# Undercut and wall angle of a cycle with directional and isotropic removal

## Premises and conventions

A long trench in silicon is described by its cross-section. The depth $z$ is measured downward from the underside of the mask, which lies at $z=0$. The mask opening is $0\le x\le w$, and silicon fills $z>0$ at the start. The left mask edge is at $x=0$. Silicon with $x<0$ lies in the shadow of the mask, and its distance from the edge line $x=0$ is $u=-x$. The right side follows by reflection.

One cycle consists of two steps in this order:

1. **Cl$_2$ exposure.** Chlorine modifies the exposed silicon and also etches it weakly by itself. This spontaneous etching moves every exposed silicon surface by the distance $i>0$ along its normal. The distance is the same for all crystal orientations and all depths.
2. **Ar ion exposure.** The ions travel vertically and are not reflected. They lower the flat trench floor by $v>0$ and remove nothing in the shadow.

The mask is inert and keeps its edge. No material is redeposited. The surface is the boundary of the removed silicon, and the removed region is called the cavity. The lines $x=0$ and $x=w$ count as illuminated. The abbreviation
$$V=v+i$$
is used throughout, and the acute angle $\alpha$ is defined by
$$\sin\alpha=\frac{i}{v+i}.$$
The definition implies
$$V^2-i^2=v(v+2i),\qquad \tan\alpha=\frac{i}{\sqrt{v(v+2i)}} .$$

## The floor

The floor stays flat over the opening, and no part of the cavity lies deeper than the floor. This holds at the start. Suppose that it holds with the floor at depth $d$. An isotropic advance by a distance $\epsilon$ carries the flat floor to $d+\epsilon$, and it carries no other part of the cavity deeper than $d+\epsilon$. The ion step lowers the floor alone. Both properties therefore persist, and after $N$ cycles the floor is at
$$H=N(v+i).$$

Let $m$ count the isotropic steps completed so far, with a fraction for a step in progress. Let $m(c)$ be its value when the floor first reaches depth $c$. At that moment the point $(0,c)$ on the edge line becomes part of the cavity.

## The cavity under the mask as a union of discs

A shadowed point at distance $u$ and depth $z$ has been removed after $N$ cycles if and only if there is a depth $c$ between $0$ and $H$ with
$$u^2+(z-c)^2\le i^2\,[N-m(c)]^2 .$$

*The condition is sufficient.* Once $(0,c)$ is open, the remaining isotropic steps advance the surface by a total distance $i[N-m(c)]$. The straight segment from $(0,c)$ to the point stays at $z\ge0$, so the mask does not block it. The point is reached if the segment is no longer than this total distance.

*The condition is necessary.* Ions remove nothing in the shadow. A removed point was therefore reached by isotropic advances along some path that entered the shadow from the edge line. Let $(0,c)$ be the last point of that path on the line. The path left it no earlier than $m(c)$, so its remaining length is at most $i[N-m(c)]$. The straight distance is no greater than that length, which gives the condition.

The cavity under the mask is thus the part with $u>0$, $z\ge0$ of a union of discs centred on the edge line.

## From separate steps to a smooth wall

Write each depth on the edge line as $c=sV$ with $0\le s\le N$. The number $s$ is the cycle count at which a floor descending steadily by $V$ per cycle would reach that depth. To compare $m$ with $s$, consider the cycle that starts with the floor at $kV$, where $k$ is an integer from $0$ to $N-1$.

- During the isotropic step, after a fraction $\varphi$ of it, $c=kV+\varphi i$ and $m=k+\varphi$. Hence $m-s=\varphi v/V$.
- During the ion step, after a fraction $\psi$ of its removal, $c=kV+i+\psi v$ and $m=k+1$. Hence $m-s=(1-\psi)v/V$.

In both cases
$$0\le m-s\le\frac{v}{v+i}.$$

Now replace each disc radius $i(N-m)$ by $i(N-s)$. The boundary of the new union is called the smooth wall, and the boundary of the original union is called the cyclic wall. The replacement enlarges each radius by at most
$$\delta=\frac{iv}{v+i}.$$
The smooth cavity therefore contains the cyclic cavity, and each of its points lies within $\delta$ of the cyclic cavity. If the totals $Ni$ and $Nv$ are held fixed while $N$ grows without bound, $\delta$ tends to zero and the cyclic wall converges to the smooth wall.

## Shape of the smooth wall

At depth $z$, the disc with label $s$ extends to a distance $u$ given by
$$u^2=g(s)=i^2(N-s)^2-(z-sV)^2 ,$$
provided that $g(s)\ge0$. The undercut $U(z)$ is the largest such $u$, so $g$ has to be maximised over $0\le s\le N$. Its derivatives are
$$g'(s)=2\left[V(z-sV)-i^2(N-s)\right],$$
$$g''(s)=2(i^2-V^2)=-2v(v+2i)<0 .$$
The function is concave, and its stationary point is
$$s^*=\frac{Vz-Ni^2}{V^2-i^2}.$$
For $z\le H=NV$ this gives $s^*\le N$. The sign of $s^*$ separates two cases.

**Upper part.** If $z\le Ni^2/V=Ni\sin\alpha$, then $s^*\le0$, and $g$ does not increase anywhere on the allowed interval. The maximum is at $s=0$:
$$U(z)=\sqrt{N^2i^2-z^2},\qquad 0\le z\le Ni\sin\alpha .$$
This is a circular arc of radius $Ni$ centred on the mask edge.

**Lower part.** If $Ni\sin\alpha\le z\le H$, the maximum is at $s^*$. Substitution gives
$$N-s^*=\frac{V(H-z)}{V^2-i^2},\qquad z-s^*V=\frac{i^2(H-z)}{V^2-i^2}.$$
The maximum of $g$ follows:
$$g(s^*)=\frac{i^2(V^2-i^2)(H-z)^2}{(V^2-i^2)^2}=\frac{i^2(H-z)^2}{V^2-i^2}.$$
The square root is
$$U(z)=(H-z)\tan\alpha,\qquad Ni\sin\alpha\le z\le H .$$
This is a straight line tilted from the vertical by $\alpha$. It meets the floor directly below the mask edge, where $U(H)=0$.

**The join.** At $z=Ni\sin\alpha$ the arc gives $U=Ni\cos\alpha$. With $H=Ni/\sin\alpha$, the line gives
$$Ni\left(\frac1{\sin\alpha}-\sin\alpha\right)\tan\alpha=Ni\cos\alpha .$$
The slope of the arc is $dU/dz=-z/U=-\tan\alpha$ at this depth, which is the slope of the line. The two parts join without a kink.

## What remains of the individual cycles

At the start and after each complete cycle $m=s$, so the discs with integer $s$ from $0$ to $N$ are the same in both unions. This has three consequences.

First, the arc comes from the disc $s=0$. The cyclic wall therefore coincides with the smooth wall on the whole arc. In particular, the undercut directly below the mask is
$$U(0)=Ni$$
for the sequence of separate steps as well.

Second, the disc with integer label $k$ touches the straight line at depth
$$z_k=kV+(N-k)\,i\sin\alpha .$$
The cyclic wall meets the line at these depths. The label $k=0$ gives the join and $k=N$ gives the floor corner, where the disc has shrunk to a point.

Third, between these contacts the cyclic wall cannot lie outside the smooth cavity. Every point of the line is within $\delta$ of the cyclic cavity.

## Geometric consequences

The undercut at the mask and the floor depth are both proportional to $N$. Their ratio is
$$\frac{U(0)}{H}=\frac{i}{v+i}=\sin\alpha .$$
The wall angle is thus independent of the number of cycles. The arc occupies the fraction $\sin^2\alpha$ of the depth. If $U(0)$ and $H$ are known, the ratio of the two removal distances follows as
$$\frac{i}{v}=\frac{U(0)}{H-U(0)} .$$

The arc takes up a larger part of the depth as $i/v$ grows, and the straight wall below it tilts further from the vertical. The curves show the undercut $U/H$ of the smooth wall against the depth $z/H$ for three fixed ratios $i/v$, and the points mark the joins. In these scaled coordinates the profile is the same for every number of cycles $N$.

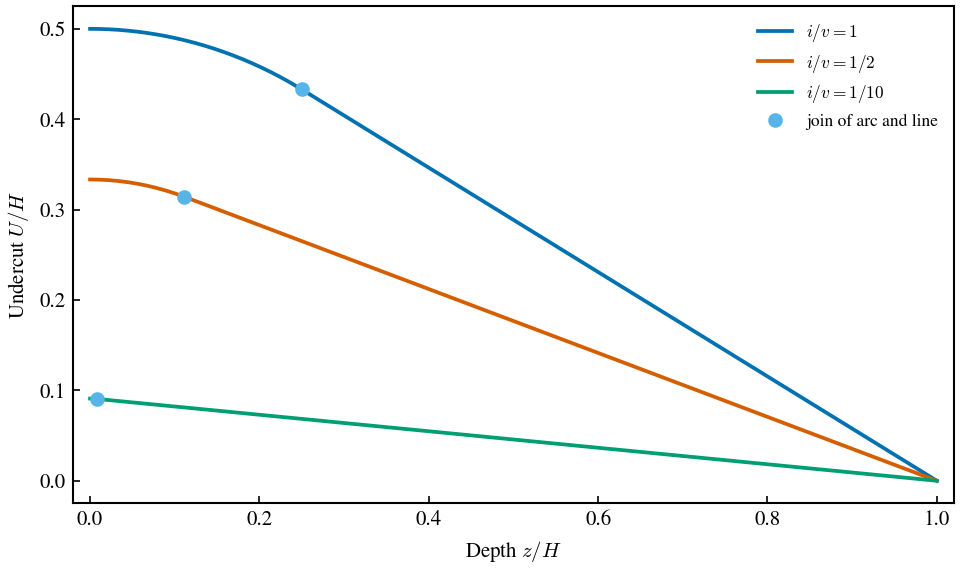

The cross-section of the smooth cavity under one mask edge consists of a circular sector and a right triangle. The sector has radius $Ni$ and angle $\alpha$. The triangle has its corners at the mask edge, the join and the floor corner. Its right angle is at the join, and its legs are $Ni$ and $H\cos\alpha$. With $\alpha$ in radians and $V\cos\alpha=\sqrt{v(v+2i)}$, the area is
$$A=\frac{N^2i}{2}\left[i\alpha+\sqrt{v(v+2i)}\right].$$

## Numerical illustration: a silicon trench with Cl$_2$ and Ar ions

Take a trench with an opening of $w=$ 40 nm after $N=$ 200 cycles. The removal distances are assumed parameters of the model: $v=$ 0.5 nm per cycle for the ion step and $i=$ 0.05 nm per cycle for spontaneous etching. The results below are those of this model trench.

The floor depth is $H=$ 110 nm, and the undercut at the mask is $Ni=$ 10 nm on each side. The wall angle follows from
$$\sin\alpha=\frac{i}{v+i},$$
which gives $\alpha=$ 5.22° from the vertical. The arc ends at a depth of 0.909 nm, where the undercut is 9.96 nm. The straight wall begins there.

The following table gives the smooth profile. The cavity width is $w+2U(z)$ because both mask edges contribute equally.

| Depth | $z$ (nm) | $U(z)$ (nm) | Width (nm) |
|---|---|---|---|
| Mask underside | 0 | 10 | 60 |
| $H/4$ | 27.5 | 7.53 | 55.1 |
| $H/2$ | 55 | 5.02 | 50.0 |
| $3H/4$ | 82.5 | 2.51 | 45.0 |
| Floor | 110 | 0 | 40 |

The area removed under each mask edge is $A=$ 552 nm². Every point of the smooth cavity lies within $\delta=$ 0.0455 nm of the cavity produced by the separate steps. The undercut at the mask and the floor depth are the same for both.